\textbf{Student.} A latch of two cross-coupled gate-all-around inverters holds one bit at 300 K and a supply of 100 mV. I cut the supply to 80 mV. Does the stored zero fall with the supply, stay put, or rise, and by what factor? I have the same question for three other changes, each made alone from the starting point: heating to 360 K, multiplying every transistor current by 10, and cutting the supply to 40 mV or even 30 mV.

\textbf{Lecturer.} We need a model before we predict. Measure voltages from ground and write $v_T=k_BT/q$, with $q>0$ the elementary charge. Assume subthreshold transistors with slope factor $n=1$, so that the channel barrier follows the gate voltage one for one, and let the drain voltage leave the barrier unchanged. Assume balanced devices with a common prefactor $I_0$, which contains the thresholds. Gates and access transistors carry no current. For an inverter with input $V_i$ and output $V_o$, the pull-down and pull-up currents are
\begin{equation}
\begin{aligned}
I_n&=I_0\,e^{V_i/v_T}\left(1-e^{-V_o/v_T}\right),\\
I_p&=I_0\,e^{(V_{DD}-V_i)/v_T}\left(1-e^{-(V_{DD}-V_o)/v_T}\right).
\end{aligned}
\end{equation}
At rest $I_n=I_p$ in both inverters.

\textbf{Student.} Those are two coupled exponential equations. Don't we need a numerical solver?

\textbf{Lecturer.} Substitute $x=e^{V_1/v_T}$, $y=e^{V_2/v_T}$ and $E=e^{V_{DD}/v_T}$. The two balances become
\begin{equation}
x^2(y-1)=y(E-y),\qquad y^2(x-1)=x(E-x).
\end{equation}
Adding them cancels the squares and leaves $xy(x+y)=E(x+y)$. Since $x+y>0$, this gives $xy=E$, so the two node voltages sum to $V_{DD}$. Subtracting them gives
\begin{equation}
(x-y)\left[xy+E-2(x+y)\right]=0 .
\end{equation}
Either $x=y=\sqrt E$, which puts both nodes at $V_{DD}/2$, or $x+y=E$. In the second case $x$ and $y$ are the roots of $t^2-Et+E=0$:
\begin{equation}
V_\pm=v_T\ln\frac{E\pm\sqrt{E^2-4E}}{2},\qquad V_++V_-=V_{DD}.
\end{equation}
Two distinct real levels require $E>4$. At $E=4$ both roots equal 2, and the levels merge at $v_T\ln 2=V_{DD}/2$.

\textbf{Student.} For $E>4$ that makes three rest states, counting the midpoint and the two orientations of the pair. Why call the unequal ones stored?

\textbf{Lecturer.} Give each node a positive capacitance to a fixed potential. The net current $I_n-I_p$ leaving a node rises with that node's own voltage, with slope $g>0$, and with the opposite node's voltage, with slope $m>0$. The linearised two-node system has negative trace, so it is stable when its determinant is positive, that is, when $g_1g_2>m_1m_2$. Each inverter has gain $dV_o/dV_i=-m/g$, so the condition is that the product of the two gains is below 1.

Differentiating the logarithm of the first balance, with $x$ as input and $y$ as output, gives
\begin{equation}
\frac{dV_o}{dV_i}=-\frac{2}{\dfrac{1}{y-1}+\dfrac{y}{E-y}} .
\end{equation}
For the unequal pair, $xy=x+y=E$ turns the denominator into $(x-1)+(y-1)=E-2$. Both gains are then $-2/(E-2)$, and their product is below 1 for $E>4$. At the midpoint both gains are $1-\sqrt E$, and their product exceeds 1 for $E>4$. The unequal pair is stable there and the midpoint is unstable.

\textbf{Student.} Fine. Now the cut to 80 mV. If the whole supply shrinks, shouldn't the zero shrink in proportion?

\textbf{Lecturer.} Look at the low node. Its pull-down transistor has the high node on its gate, so its drive carries the factor $e^{V_+/v_T}$. A smaller supply weakens that drive. The low node must then rise until the factor $1-e^{-V_-/v_T}$ makes up for the loss. To prove the sign, write the separation $S=V_+-V_-$ as
\begin{equation}
S=2v_Tu,\qquad \cosh u=\frac{\sqrt E}{2}.
\end{equation}
Differentiating at fixed temperature gives
\begin{equation}
\frac{dS}{dV_{DD}}=\coth u=\sqrt{\frac{E}{E-4}}>1,\qquad
\frac{dV_-}{dV_{DD}}=\frac{1-\coth u}{2}<0 .
\end{equation}
The zero rises throughout the cut, and the separation loses more than the supply does.

\textbf{Student.} That settles the sign. Can you get the size without evaluating the full formula?

\textbf{Lecturer.} Set $z=1/E$ and $t_-=e^{V_-/v_T}=2/(1+\sqrt{1-4z})$. Then
\begin{equation}
z\frac{d\ln t_-}{dz}=\frac12\left(\frac{1}{\sqrt{1-4z}}-1\right).
\end{equation}
The binomial series of the right side has positive coefficients for $0<z<1/4$. Dividing by $z$ and integrating from $z=0$, where $t_-=1$, gives
\begin{equation}
V_-=v_T\left(\frac1E+\frac{3}{2E^2}+\frac{10}{3E^3}+\cdots\right).
\end{equation}
The leading term is $v_Te^{-V_{DD}/v_T}$. A supply cut $\delta$ therefore multiplies the zero by about $e^{\delta/v_T}$, which here is 2.17. The full factor must be larger, because $EV_-/v_T=1+3/(2E)+\cdots$ grows as $E$ falls.

\textbf{Student.} And the calculation?

\textbf{Lecturer.} At the start, $v_T$ is 25.9 mV and $E$ is 47.9. The levels are 0.558 mV and 99.44 mV. After the cut, $E$ is 22.1 and the levels are 1.26 mV and 78.7 mV. The zero has grown by a factor of 2.26, above the estimate as predicted. The separation has dropped by 21.4 mV, more than the 20 mV taken from the supply.

\textbf{Student.} Next, heating to 360 K at the original supply. The prefactor $I_0$ can change with temperature. Doesn't that spoil the prediction?

\textbf{Lecturer.} It would if the pull-up and pull-down prefactors changed differently. We assume that the devices stay balanced, so $I_0$ cancels from $I_n=I_p$ at each temperature. This also answers your question about multiplying every current by 10: the predicted shift of both levels is zero. Calculation confirms it, since the factor multiplies both sides of each balance and leaves the roots unchanged.

Heating does change $v_T$. It lowers $E$, which raises $t_-$, and it also raises the factor $v_T$ in $V_-=v_T\ln t_-$. Both effects push the zero up. The one must fall by the same voltage, because the sum stays at $V_{DD}$.

\textbf{Student.} Does this heating lift the zero more or less than the cut to 80 mV did?

\textbf{Lecturer.} Use the leading term again. For heating from $T$ to $T'$ the estimated factor is
\begin{equation}
\frac{V_-'}{V_-}\approx\frac{T'}{T}
\exp\left[\frac{qV_{DD}}{k_B}\left(\frac1T-\frac1{T'}\right)\right].
\end{equation}
Its value is 2.29, against 2.17 for the supply cut. The estimate predicts that heating lifts the zero slightly more. As before, the full factor must exceed its estimate, because $E$ falls.

The full formula gives a zero at 1.32 mV, a factor of 2.36 above the start, compared with 1.26 mV after the supply cut. The order is as predicted.

\textbf{Student.} So heating is the worse change for the separation too?

\textbf{Lecturer.} No. Since $S=V_{DD}-2V_-$, the supply cut also removes its own amount from $S$, whereas heating leaves $V_{DD}$ alone. Heating leaves a separation of 97.4 mV, and the supply cut leaves 77.5 mV.

\textbf{Student.} For 40 mV I would reuse the leading term. It gives a zero at 5.50 mV. Any objection?

\textbf{Lecturer.} Check the next term. Relative to the leading one it is $3/(2E)$, which has grown from 0.031 at the start to 0.32. Expand about the merger instead. With $V_c=v_T\ln4$, the relation for $u$ becomes
\begin{equation}
\frac{V_{DD}-V_c}{v_T}=2\ln\cosh u=u^2-\frac{u^4}{6}+\cdots,
\end{equation}
and its leading term gives
\begin{equation}
S\approx2\sqrt{v_T(V_{DD}-V_c)} .
\end{equation}
Here $V_c$ is 35.8 mV, so the predicted separation is 20.7 mV. The full value must be larger: $\tanh u<u$ for $u>0$, and integration gives $2\ln\cosh u<u^2$.

The full formula gives 21.0 mV, with levels at 9.49 mV and 30.5 mV. The slope $dS/dV_{DD}$ has risen from 1.04 at the start to 2.59.

\textbf{Student.} Then at 30 mV there should still be a small separation left, shouldn't there?

\textbf{Lecturer.} That supply is below $V_c$, so the prediction is a separation of zero. In numbers, $E$ is 3.19, less than 4, and the unequal roots are no longer real. Both nodes rest at $V_{DD}/2$, which is 15 mV. Each inverter's gain there has magnitude $\sqrt E-1$, equal to 0.786. The product of the gains is below 1, so this state is stable and the latch holds no bit.

The curve of the unequal pair has its minimum where it meets the midpoint line, at the supply $V_c$. The plot shows the supply at which a given node voltage is a rest level, with the temperature held at 300 K, so the rest levels for one supply are read along a horizontal line. The line at 40 mV crosses the unequal-pair curve at $V_-$ and $V_+$ and the midpoint line between them, while the line at 30 mV meets only the midpoint line.

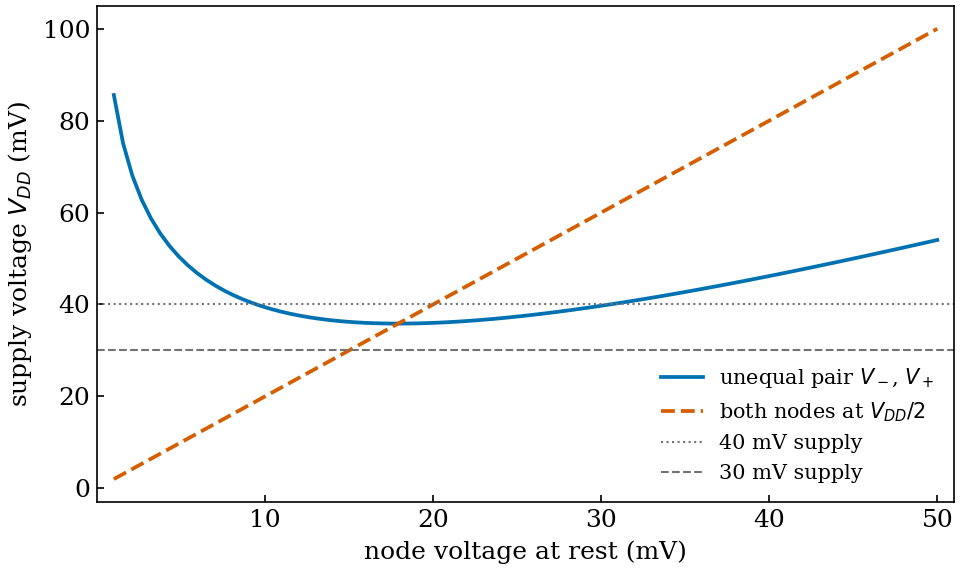

\textbf{Student.} Let me collect the answers, with all changes measured from the starting point.

\begin{center}
\begin{tabular}{lccc}
Condition & $V_-$ (mV) & $V_+$ (mV) & $S$ (mV)\\
\hline
Start: 300 K, 100 mV & 0.56 & 99.44 & 98.88\\
Currents times 10 & 0.56 & 99.44 & 98.88\\
Supply 80 mV & 1.26 & 78.74 & 77.48\\
Temperature 360 K & 1.32 & 98.68 & 97.37\\
Supply 40 mV & 9.49 & 30.51 & 21.02\\
Supply 30 mV & 15.00 & 15.00 & 0
\end{tabular}
\end{center}

\textbf{Lecturer.} The table follows from two rules of this balanced $n=1$ model. The ratio $V_{DD}/v_T$ fixes both levels in units of $v_T$, and $v_T$ then sets their scale in volts. A supply cut and heating both lower the ratio and bring the levels closer together. A common current factor changes neither the ratio nor the scale, so it moves nothing.